## Column tilt under a two-sided sweep: the material deposited while the substrate turns

Let the azimuth of a substrate under an oblique vapour source alternate between $+g$ and $-g$, with equal thin deposits at the two positions. If each deposit alone would tilt the columns by $b$, the stack has a mean tilt $b_0$ given by

$$\tan b_0=\tan b\,\cos g. \tag{1}$$

Equation (1) assumes that all the material arrives at the two end positions of the sweep. We locate this assumption in the derivation, drop it, and evaluate the change of tilt for a model of Ti columns swept with $g$ = 30°.

### Where the assumption enters

Let $z$ be the height along the substrate normal, and let $x$ and $y$ be axes fixed in the substrate plane. The source stands at a fixed polar angle, and the substrate turns about its normal. The azimuth $\varphi$ of the source, as seen from the substrate, is measured from the $x$ axis, which bisects the sweep. Tilts are measured from the normal. Angles in formulas are in radians, with $0<b<\pi/2$ and $0<g<\pi/2$. The derivation has three premises.

1. **Local growth.** An increment $dz$ of thickness advances the column axis sideways by $\tan b\,dz$, toward the current azimuth of the source. The angle $b$ is the tilt for a stationary substrate, and it depends neither on $\varphi$ nor on the earlier increments.
2. **Equal deposits.** Each half cycle adds the same thickness $h$ and is the mirror image of the one before it: $\varphi(z+h)=-\varphi(z)$.
3. **Deposition at the end positions.** At every height, $\varphi$ is either $+g$ or $-g$.

By premise 1 the column axis obeys

$$\frac{dx}{dz}=\tan b\,\cos\varphi(z),\qquad \frac{dy}{dz}=\tan b\,\sin\varphi(z). \tag{2}$$

Define the mean tilt $b_{\rm eff}$ as the angle between the normal and the chord that joins two points of the axis one full cycle apart. By premise 2, $\sin\varphi$ changes sign from one half cycle to the next, while $\cos\varphi$ repeats. Over the height $2h$ the displacement along $y$ therefore cancels, and the two displacements along $x$ add. Dividing their sum by $2h$ gives

$$\tan b_{\rm eff}=\tan b\,\langle\cos\varphi\rangle,\qquad \langle\cos\varphi\rangle=\frac1h\int_0^h\cos\varphi(z)\,dz. \tag{3}$$

Premise 3 has not been used so far. It enters in the evaluation of the average: it makes the integrand equal to the constant $\cos g$, so that Eq. (3) reduces to Eq. (1) with $b_{\rm eff}=b_0$. Dropping it can thus change the size of the mean tilt, but the chord stays in the plane that bisects the sweep.

The average in Eq. (3) is weighted by thickness. Premise 3 is therefore met if the substrate turns in no time, or if the flux is interrupted while it turns. We now leave the flux on and give the reversal a finite duration, keeping premises 1 and 2.

### Reversals of finite duration

Let the thickness grow at a constant rate $R$, so that a half cycle lasts $T=h/R$. It consists of a reversal of duration $\tau\le T$ and a dwell of duration $T-\tau$ at an end position. The thickness $h$ includes both parts, and the fraction of it deposited in motion is

$$f=\frac{\tau}{T}=\frac{R\tau}{h}.$$

During a reversal from $-g$ to $+g$, write $\varphi=g\,s(u)$, where $u$ is the elapsed time divided by $\tau$. The profile $s$ is continuous, with $s(0)=-1$, $s(1)=1$ and $|s|\le1$. The return follows $\varphi=-g\,s(u)$, as premise 2 requires. Splitting the integral in Eq. (3) into dwell and reversal gives

$$\langle\cos\varphi\rangle=(1-f)\cos g+fK,\qquad K=\int_0^1\cos[g\,s(u)]\,du. \tag{4}$$

The corrected law is then

$$\tan b_{\rm eff}=(1+\varepsilon)\tan b\,\cos g,\qquad \varepsilon=f\left(\frac{K}{\cos g}-1\right). \tag{5}$$

No expansion has been made: at a given $g$ and profile, the relative correction $\varepsilon$ to the slope is linear in $f$ over the whole range $0\le f\le1$. It does not contain $b$.

Its sign follows without knowledge of the profile. During the reversal $\cos\varphi$ lies between $\cos g$ and 1, and by continuity it takes intermediate values for a finite time. Hence $\cos g<K<1$, and for $f>0$

$$0<\varepsilon<f\left(\frac{1}{\cos g}-1\right). \tag{6}$$

Material deposited in motion arrives from azimuths nearer to the bisector and advances the axis further along $x$ than the same thickness deposited at an end position. The columns therefore lean further from the normal than Eq. (1) predicts.

### Reversal at constant angular speed

For a constant angular speed $\omega$, the duration is $\tau=2g/\omega$ and the profile is $s=2u-1$. The integral in Eq. (4) becomes

$$K=\frac{1}{2g}\int_{-g}^{g}\cos\varphi\,d\varphi=\frac{\sin g}{g}.$$

Introduce the length $\ell=R/\omega$, the thickness deposited per radian of rotation. Then $f=2g\ell/h$, and Eq. (5) gives

$$\varepsilon=f\left(\frac{\tan g}{g}-1\right)=\frac{2\ell}{h}\,(\tan g-g). \tag{7}$$

At a given amplitude the correction is set by the ratio $\ell/h$, and it grows as the deposits are made thinner. The condition $f\le1$ sets a least thickness $h_{\min}=2g\ell$. At that thickness the dwells vanish, the azimuth is a triangular wave, and $\tan b_{\rm eff}=\tan b\,(\sin g)/g$.

### The first correction to the angle

Regard the tilt as a function of $\varepsilon$, namely $b_{\rm eff}=\arctan p$ with $p=(1+\varepsilon)\tan b_0$. Its first two derivatives are

$$\frac{db_{\rm eff}}{d\varepsilon}=\frac{\tan b_0}{1+p^2},\qquad \frac{d^2b_{\rm eff}}{d\varepsilon^2}=-\frac{2}{(1+\varepsilon)^2}\,\frac{p^3}{(1+p^2)^2}.$$

At $\varepsilon=0$ the first derivative equals $\sin b_0\cos b_0$. The shift $\delta b=b_{\rm eff}-b_0$ is therefore, to first order,

$$\delta b_1=\frac{\varepsilon}{2}\sin 2b_0. \tag{8}$$

For constant angular speed, Eq. (7) turns this into

$$\delta b_1=\frac{R}{\omega h}\,(\tan g-g)\,\sin 2b_0. \tag{9}$$

The second derivative bounds the remainder. The function $p^3/(1+p^2)^2$ has the derivative $p^2(3-p^2)/(1+p^2)^3$, so for positive $p$ its maximum lies at $p=\sqrt3$ and equals $3\sqrt3/16$. For $\varepsilon>0$ the second derivative of the tilt is thus negative and smaller in magnitude than $3\sqrt3/8$. Taylor's theorem with the Lagrange remainder gives

$$0<\delta b_1-\delta b<\frac{3\sqrt3}{16}\,\varepsilon^2. \tag{10}$$

The first-order formula overestimates the shift. Since $\sin2b_0\le1$, it also follows that $\delta b<\varepsilon/2$, whatever the value of $b$.

A second measure compares the correction with the effect of the sweep itself. According to Eq. (1), the sweep lowers the slope from $\tan b$ to $\tan b_0$. By Eq. (4), the share of this reduction that is lost through deposition in motion is

$$\eta=\frac{\tan b_{\rm eff}-\tan b_0}{\tan b-\tan b_0}=f\,\frac{K-\cos g}{1-\cos g}. \tag{11}$$

For small $g$, expansion of the cosine in Eq. (4) gives $K=1-mg^2/2+O(g^4)$, where $m=\int_0^1s^2\,du$ is the mean square of the profile. At fixed $f$,

$$\varepsilon=\tfrac12f(1-m)\,g^2+O(g^4),\qquad \eta=f(1-m)+O(g^2). \tag{12}$$

Constant speed has $m=1/3$, so the leading terms are $fg^2/3$ and $2f/3$. As the amplitude shrinks at fixed $f$, the correction to the slope vanishes but the share $\eta$ stays finite, because the reduction of slope is itself of order $g^2$.

### Size of the correction for the Ti columns

We represent the Ti film, swept with $g$ = 30°, by a model with four assumed parameters:

- a tilt $b$ = 40° for a stationary substrate;
- a growth rate $R$ = 0.5 nm/s;
- a constant angular speed $\omega$ of 30 degrees per second during the reversals;
- a thickness $h$ = 5 nm per half cycle.

Results that rest on these parameters belong to the model and are not properties of titanium.

The amplitude alone fixes $\cos g$ = 0.8660 and $K$ = 0.9549, and with them the ratios $\varepsilon/f$ = 0.103 and $\eta/f$ = 0.664. With the assumed parameters, a half cycle lasts 10.0 s and a reversal takes 2.0 s. Hence $f$ = 0.20 and $\ell$ = 0.955 nm, and Eq. (7) raises the slope by $\varepsilon$ = 2.05 %.

Equation (1) gives $b_0$ = 36.01°. The first correction, Eq. (9), is $\delta b_1$ = 0.559°. The unexpanded Eq. (5) gives $\delta b$ = 0.555°, or $b_{\rm eff}$ = 36.56°. The two shifts differ by 0.0040°, within the bound of 0.0078° set by Eq. (10). No other choice of $b$ could bring the shift above 0.588° at this value of $f$.

By Eq. (1) the sweep would bring the columns 3.99° closer to the normal; with the reversals included it brings them 3.44° closer. In terms of slope, the lost share of the reduction is $\eta$ = 13.3 %.

The table repeats the calculation for other assumed thicknesses at the same $b$, $g$, $R$ and $\omega$. Its last row is the triangular sweep, $h=h_{\min}$.

| $h$ (nm) | $f$ | $\varepsilon$ (%) | $\delta b_1$ (degrees) | $\delta b$ (degrees) | $b_{\rm eff}$ (degrees) |
|---|---|---|---|---|---|
| 20.0 | 0.05 | 0.51 | 0.140 | 0.140 | 36.14 |
| 10.0 | 0.10 | 1.03 | 0.280 | 0.279 | 36.28 |
| 5.0 | 0.20 | 2.05 | 0.559 | 0.555 | 36.56 |
| 2.0 | 0.50 | 5.13 | 1.399 | 1.374 | 37.38 |
| 1.0 | 1.00 | 10.27 | 2.797 | 2.699 | 38.70 |

In the last row all the material is deposited in motion, and the first-order formula exceeds the unexpanded shift by 3.6 % of that shift.

To find how much the profile matters, let the substrate start and stop with zero angular speed, following $s=-\cos\pi u$ in the same time $\tau$. Bessel's integral gives $K=J_0(g)$, where $J_0$ is the Bessel function of the first kind and order zero. This profile has $m=1/2$, so by Eq. (12) its correction at small $g$ is $3/4$ of that for constant speed. At $h$ = 5 nm, Eq. (5) gives $\varepsilon$ = 1.54 % and $\delta b$ = 0.417°. By Eq. (6), no profile of this duration that stays between the end positions can shift the tilt by more than 0.834°.

The thickness $h$ is varied in the plot from $h_{\min}$ = 1.0 nm upward, with $b$ = 40°, $g$ = 30°, $R$ = 0.5 nm/s and $\tau$ = 2.0 s held fixed. For both profiles the shift falls roughly as $1/h$ and stays below the bound that follows from Eq. (6), with $s=-\cos\pi u$ giving the smaller shift throughout. At constant speed the first-order result, Eq. (9), lies visibly above the unexpanded one only for the thinnest deposits, and even there the choice of profile matters more than the expansion.

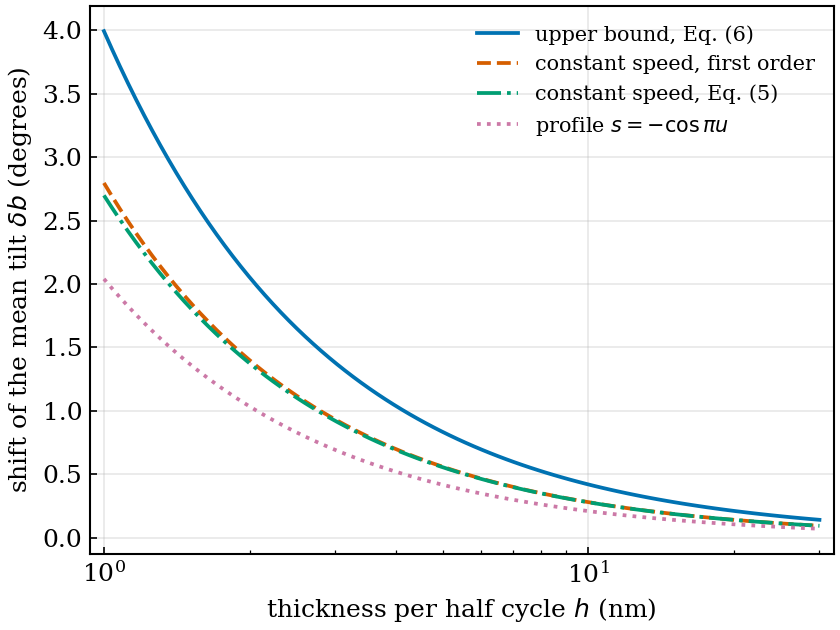

### Reducing or compensating the shift

Return to constant angular speed. Because $\delta b<\delta b_1$, Eq. (9) shows that the shift stays below a tolerance $\Delta$ if $h\ge h_{\min}$ and

$$h\ge \frac{\ell\,(\tan g-g)\sin2b_0}{\Delta}.$$

For $\Delta$ = 0.1° the model gives $h\ge$ 28.0 nm.

Thicker deposits, however, widen the zigzag of the axis. By Eq. (2), $y$ increases throughout the interval in which $\varphi>0$, which consists of one dwell and two half reversals. Integration over this interval gives the peak-to-peak width

$$w=\tan b\,\left[(h-2g\ell)\sin g+2\ell\,(1-\cos g)\right].$$

It is 1.89 nm at $h$ = 5 nm and 11.5 nm at $h$ = 28.0 nm.

The shift can instead be cancelled at fixed $h$, $R$ and $\omega$ by enlarging the amplitude, provided the required amplitude is below $\pi/2$ and still leaves a dwell, as is the case in the model at $h$ = 5 nm. Write the average in Eq. (4) as a function of $g$, with $f=2g\ell/h$:

$$C(g)=\cos g+\frac{2\ell}{h}\,(\sin g-g\cos g),\qquad \frac{dC}{dg}=-(1-f)\sin g.$$

The average decreases with amplitude as long as a dwell remains. The tilt $b_0$ intended for amplitude $g$ is recovered if an amplitude $g'$ below both $h/2\ell$ and $\pi/2$ satisfies $C(g')=\cos g$, a condition that does not contain $b$. Linearising $C$ about $g$ gives

$$g'-g\approx\frac{f}{1-f}\left(\frac1g-\cot g\right).$$

In the model this increase is 2.55°, and the root of the unexpanded condition is $g'$ = 32.48°. At that amplitude the fraction deposited in motion is 0.217, so a dwell remains and Eq. (4) applies. Under premises 1 and 2, with constant growth rate and constant speed of reversal, a sweep to ±32.48° therefore produces the mean tilt of 36.01° that Eq. (1) assigns to ±30°.